## Shadow Born–Oppenheimer potential and kernel equation for a two-site charge model

### Model and shadow potential

A model metal–oxygen pair in a gate oxide has separation $R$. The metal site carries the charge $+q$ and the oxygen site $-q$, in units of the elementary charge, so $q$ is dimensionless. The energy is

$$E(R,q)=V(R)-\chi q+\tfrac12\eta q^2-g(R)\,q^2 .$$

Here $V$ collects all terms independent of $q$, $\chi$ is the electronegativity difference, $\eta$ the hardness of the pair and $-g q^2$ the Coulomb interaction of the two sites. All three parameters are energies, $\chi$ and $\eta$ do not depend on $R$, and $0<2g<\eta$. Define

$$s=\frac{2g}{\eta},\qquad 0<s<1 .$$

Since $\eta-2g>0$, $E$ has one minimum in $q$. It gives the ground-state charge and the Born–Oppenheimer potential

$$q_*=\frac{\chi}{\eta-2g},\qquad U_{\rm BO}=V-\frac{\chi^2}{2(\eta-2g)} .$$

Now let $n$ be an auxiliary charge. Replacing the interaction $-gq^2$ by its tangent at $q=n$ gives

$$\mathcal E(R,q,n)=V-\chi q+\tfrac12\eta q^2-g\,(2qn-n^2).$$

This is minimised over $q$ in one step, without iteration:

$$q[n]=\frac{\chi+2gn}{\eta},\qquad U(R,n)=\mathcal E(R,q[n],n).$$

$U$ is the shadow potential, and $f=q[n]-n$ is the residual. Subtracting $q_*=(\chi+2gq_*)/\eta$ from $q[n]$ gives $q[n]-q_*=s\,\delta$ with $\delta=n-q_*$. Hence

$$f=-(1-s)\,\delta .$$

Because $\mathcal E$ is stationary in $q$ at $q[n]$, only its explicit dependence on $n$ contributes to the derivative of $U$:

$$\frac{\partial U}{\partial n}=-2g\,q[n]+2gn=-2gf=2g(1-s)\,\delta .$$

At $n=q_*$ the linearised and the full energy coincide, so $U(R,q_*)=U_{\rm BO}(R)$. Integration from $q_*$ to $n$ yields

$$U-U_{\rm BO}=g(1-s)\,\delta^2=\frac{g f^2}{1-s}. \qquad (1)$$

The shadow potential lies above $U_{\rm BO}$ by a term of second order in the residual.

### Kernel equation

The kernel is the inverse Jacobian of the residual:

$$K=\left(\frac{\partial f}{\partial n}\right)^{-1}=-\frac{1}{1-s},\qquad Kf=n-q_* . \qquad (2)$$

Take the extended Lagrangian

$$L=\tfrac12M\dot R^2+\tfrac12\mu\dot n^2-U(R,n)-\tfrac12\mu\omega^2(Kf)^2 ,$$

with $M$ the reduced mass of the pair and $\mu$ a fictitious inertia. By (2), its equations of motion are

$$M\ddot R=-\left.\frac{\partial U}{\partial R}\right|_n+\mu\omega^2\delta\,\frac{dq_*}{dR},\qquad
\ddot n=-\omega^2\delta-\frac{2g(1-s)}{\mu}\,\delta .$$

The adiabatic limit is $\omega\to\infty$ and $\mu\to0$ at constant $\mu\omega$. Its premise is that $n$ starts on the slow solution, for which $\delta=O(\omega^{-2})$. The last term of the first equation is then $O(\mu)$ and vanishes. In the second equation, $\omega^2\delta$ is $O(1)$ and the last term is $O(\omega^{-1})$. What remains is

$$M\ddot R=-\left.\frac{\partial U}{\partial R}\right|_n,\qquad \ddot n=-\omega^2K\,(q[n]-n). \qquad (3)$$

To obtain the slow solution of (3), write the second equation as $\ddot\delta+\omega^2\delta=-\ddot q_*$ and set $\delta=-\ddot q_*/\omega^2+\varepsilon$. Then $\ddot\varepsilon+\omega^2\varepsilon=q_*^{(4)}/\omega^2$. Starting with $\varepsilon=\dot\varepsilon=0$ gives

$$\varepsilon(t)=\frac1{\omega^3}\int_0^t\sin[\omega(t-t')]\,q_*^{(4)}(t')\,dt' ,\qquad |\varepsilon|\le\frac{t\,\max|q_*^{(4)}|}{\omega^3}.$$

With derivatives of $q_*$ bounded independently of $\omega$ and over a fixed time interval, the leading terms are

$$f\simeq(1-s)\frac{\ddot q_*}{\omega^2},\qquad U-U_{\rm BO}\simeq g(1-s)\frac{\ddot q_*^{\,2}}{\omega^4}. \qquad (4)$$

If the time step $\Delta t$ is changed at constant $\kappa=\omega^2\Delta t^2$, the residual scales as $\Delta t^2$ and the potential error as $\Delta t^4$.

The force has a different order. Since $\partial U/\partial R|_n=V'-g'(2q[n]n-n^2)$ and $U_{\rm BO}'=V'-g'q_*^2$, inserting $n=q_*+\delta$ and $q[n]=q_*+s\delta$ gives

$$\left.\frac{\partial U}{\partial R}\right|_n-U_{\rm BO}'=-g'\left[2s\,q_*\delta+(2s-1)\delta^2\right].$$

For $g'q_*\ne0$ the force error is of first order in $\delta$ and thus scales as $\Delta t^2$.

### Problem

The following values were made for this exercise and rounded as data are. The separation $R$ is held fixed throughout.

**Static calculations.** The auxiliary charge is set to two values, and the linearised energy is minimised at each.

| Set charge $n$ | Reading $q[n]$ |
|---|---|
| $n_1=$ 0.1 | $q_1=$ 0.382 |
| $n_2=$ 0.6 | $q_2=$ 0.672 |

The shadow potential drops by $W=U(n_1)-U(n_2)=$ 0.585 eV. The charges are rounded to steps of 0.001 and $W$ to steps of 0.001 eV.

**Driven calculation.** A bias across the pair modulates $\chi$ by $\chi_1\cos\Omega t$, with $\chi_1$ set to 0.24 eV and the period $2\pi/\Omega$ to 40 fs. The kernel equation is integrated by the Verlet rule

$$n_{k+1}=2n_k-n_{k-1}-\kappa\,Kf_k$$

with $\Delta t=$ 1 fs, and it starts on the periodic solution. The amplitude of $n$ is $a_n=$ 0.0507, rounded to steps of 0.0001. The amplitude of $f$ is $a_f=$ 2.92 × 10⁻⁴, rounded to steps of 10⁻⁶.

Infer $g$, $\eta$, $\chi$, $K$ and $\kappa$ with their standard uncertainties. Use $\chi_1$ as an independent check, and find the largest error of the shadow potential during the drive.

### Solution: static parameters

The charge $q[n]$ is linear in $n$ with slope $s$. Write $\Delta n=n_2-n_1$ and $\Delta q=q_2-q_1$. Then

$$s=\frac{\Delta q}{\Delta n}=0.580 .$$

The charges alone fix $s=2g/\eta$ and $\chi/\eta$ but no energy scale, because multiplying $\chi$, $\eta$ and $g$ by a common factor leaves $q[n]$ unchanged. The scale comes from $W$. Since $\partial U/\partial n=-2gf$ and $f$ is linear in $n$, the trapezoidal rule gives the integral without error:

$$W=g\,S\,\Delta n,\qquad S=f_1+f_2=q_1+q_2-n_1-n_2 .$$

The three energies follow:

$$g=\frac{W}{S\,\Delta n},\qquad \eta=\frac{2g}{s}=\frac{2W}{S\,\Delta q},\qquad
\chi=\eta\,(q_1-sn_1)=\eta\,\frac{P}{\Delta n},$$

with $P=q_1n_2-q_2n_1$. The unknown $V(R)$ has cancelled in $W$. The ground-state charge is the fixed point of the line, $q_*=P/[\Delta n(1-s)]$, and the kernel is $K=-1/(1-s)$.

### Solution: integration parameter

On the periodic solution, $n_k=\bar n+a_n\cos k\theta$ with $\theta=\Omega\Delta t$. The second difference of the cosine gives

$$n_{k+1}-2n_k+n_{k-1}=-\nu\,a_n\cos k\theta,\qquad \nu=4\sin^2\frac{\theta}{2}.$$

By (2), $Kf_k=n_k-q_{*,k}=a_\delta\cos k\theta$. The Verlet rule therefore requires $\nu a_n=\kappa a_\delta$. The residual amplitude is $a_f=(1-s)a_\delta$, so that

$$\kappa=\nu\,\frac{(1-s)\,a_n}{a_f}. \qquad (5)$$

This relation holds at finite $\Delta t$, because it uses the difference equation itself. The corresponding frequency is $\omega=\sqrt\kappa/\Delta t=$ 1.34 fs$^{-1}$.

### How the data errors carry through

Treat the rounding errors as independent and uniformly distributed over one rounding step $w$. Their standard uncertainty is then $u=w/\sqrt{12}$. The set values $n_1$, $n_2$, $\Delta t$, $\Omega$ and $\chi_1$ carry no error. To first order,

$$\delta s=\frac{\delta q_2-\delta q_1}{\Delta n},\qquad
\frac{\delta g}{g}=\frac{\delta W}{W}-\frac{\delta q_1+\delta q_2}{S}.$$

Both charges have the same uncertainty $u_q$. The mean of $(\delta q_2-\delta q_1)(\delta q_1+\delta q_2)$ is therefore $u_q^2-u_q^2=0$, and the errors of $s$ and $g$ are uncorrelated. Hence

$$u_s=\frac{\sqrt2\,u_q}{\Delta n},\qquad
\left(\frac{u_g}{g}\right)^2=\left(\frac{u_W}{W}\right)^2+\frac{2u_q^2}{S^2},\qquad
\left(\frac{u_\eta}{\eta}\right)^2=\left(\frac{u_g}{g}\right)^2+\left(\frac{u_s}{s}\right)^2 .$$

In $\chi=2WP/(S\,\Delta q\,\Delta n)$ each charge enters through $S$, $\Delta q$ and $P$. Collecting its contributions before squaring gives

$$\left(\frac{u_\chi}{\chi}\right)^2=\left(\frac{u_W}{W}\right)^2+(c_1^2+c_2^2)\,u_q^2,$$

$$c_1=-\frac1S+\frac1{\Delta q}+\frac{n_2}{P},\qquad c_2=-\frac1S-\frac1{\Delta q}-\frac{n_1}{P}.$$

For the fixed point, an error of the line at $n=q_*$ is multiplied by $1/(1-s)=|K|$:

$$\delta q_*=|K|\,\frac{(n_2-q_*)\,\delta q_1+(q_*-n_1)\,\delta q_2}{\Delta n},$$

$$u_{q_*}=|K|\,u_q\,\frac{\sqrt{(n_2-q_*)^2+(q_*-n_1)^2}}{\Delta n}.$$

Differentiating $K=-1/(1-s)$ gives $u_K=K^2u_s$. A given slope error thus produces a kernel error that grows as $(1-s)^{-2}$ when $s$ approaches 1. From (5),

$$\left(\frac{u_\kappa}{\kappa}\right)^2=\left(\frac{u_{a_n}}{a_n}\right)^2+\left(\frac{u_{a_f}}{a_f}\right)^2+\left(\frac{u_s}{1-s}\right)^2 .$$

The results are:

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $g$ (eV) | 3.305 | 0.0041 |
| $\eta$ (eV) | 11.397 | 0.021 |
| $\chi$ (eV) | 3.693 | 0.0089 |
| $q_*$ | 0.7714 | 9.5 × 10⁻⁴ |
| $K$ | -2.381 | 0.0046 |
| $\kappa$ | 1.796 | 0.0040 |

The three relative contributions to $u_\kappa$ are 5.7 × 10⁻⁴ from $a_n$, 9.9 × 10⁻⁴ from $a_f$ and 0.0019 from $s$. The static slope is the largest source of error in the dynamical parameter.

### Independent check

The bias amplitude has not entered the inference. The driven ground-state charge has amplitude $a_*=\chi_1/(\eta-2g)$, and $n=q_*+\delta$ gives $a_*=a_n-a_\delta$. The model therefore predicts

$$\chi_1=(\eta-2g)\left(a_n-\frac{a_f}{1-s}\right)=\frac{2g}{s}\left[(1-s)a_n-a_f\right].$$

Its derivative with respect to $s$ is $-2g(a_n-a_f)/s^2$. As the errors of $g$, $s$, $a_n$ and $a_f$ are mutually uncorrelated,

$$u_{\chi_1}^2=\left(\chi_1\frac{u_g}{g}\right)^2+\left(\frac{2g(a_n-a_f)}{s^2}u_s\right)^2+\left(\eta(1-s)u_{a_n}\right)^2+\left(\eta\,u_{a_f}\right)^2 .$$

The prediction is 0.2394 eV with standard uncertainty 8.7 × 10⁻⁴ eV. The set value of 0.24 eV lies within one standard uncertainty, so the static and driven data agree with one set of parameters.

### Error of the shadow potential

Equation (1) holds at each instant with the instantaneous $\chi$. The largest error during the drive is

$$(U-U_{\rm BO})_{\max}=\frac{g\,a_f^2}{1-s}=6.71 × 10⁻⁷\ \text{eV},$$

and its relative uncertainty is

$$\sqrt{\left(\frac{u_g}{g}\right)^2+4\left(\frac{u_{a_f}}{a_f}\right)^2+\left(\frac{u_s}{1-s}\right)^2}=0.0030.$$

To predict another time step at the same bias and the same $\kappa$, combine $\nu a_n=\kappa a_\delta$ with $a_n=a_*+a_\delta$:

$$a_\delta=a_*\frac{\nu}{\kappa-\nu},\qquad (U-U_{\rm BO})_{\max}=g(1-s)\,a_*^2\left(\frac{\nu}{\kappa-\nu}\right)^2,\qquad \nu<\kappa .$$

Halving $\Delta t$ reduces the largest error by the factor 16.28. As $\Delta t\to0$, $\nu\to\Omega^2\Delta t^2$, the potential error becomes $g(1-s)a_*^2\Omega^4\Delta t^4/\kappa^2$, and the factor tends to 16.

How small must the time step be for halving it to reduce the largest potential error by nearly the limiting factor of 16? The plot shows this reduction factor against the time step before halving, with $\kappa=$ 1.796 and the bias period of 40 fs held fixed. The curve is close to the limit at the 1 fs of the driven calculation and rises to 22.0 at 4 fs, where the fourth-order law is no longer accurate.

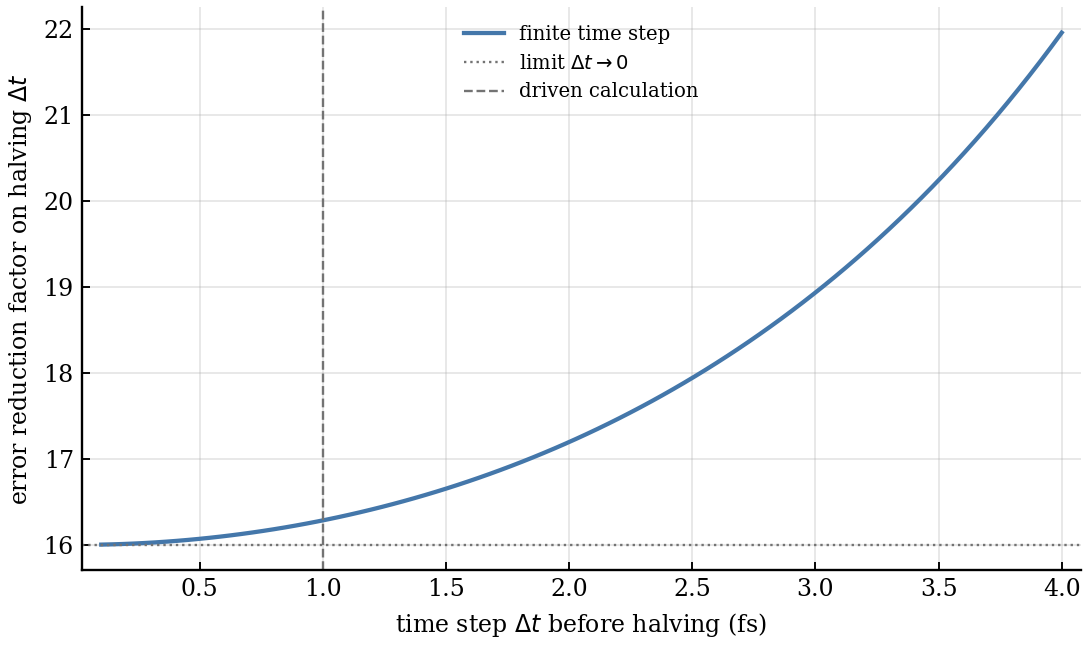

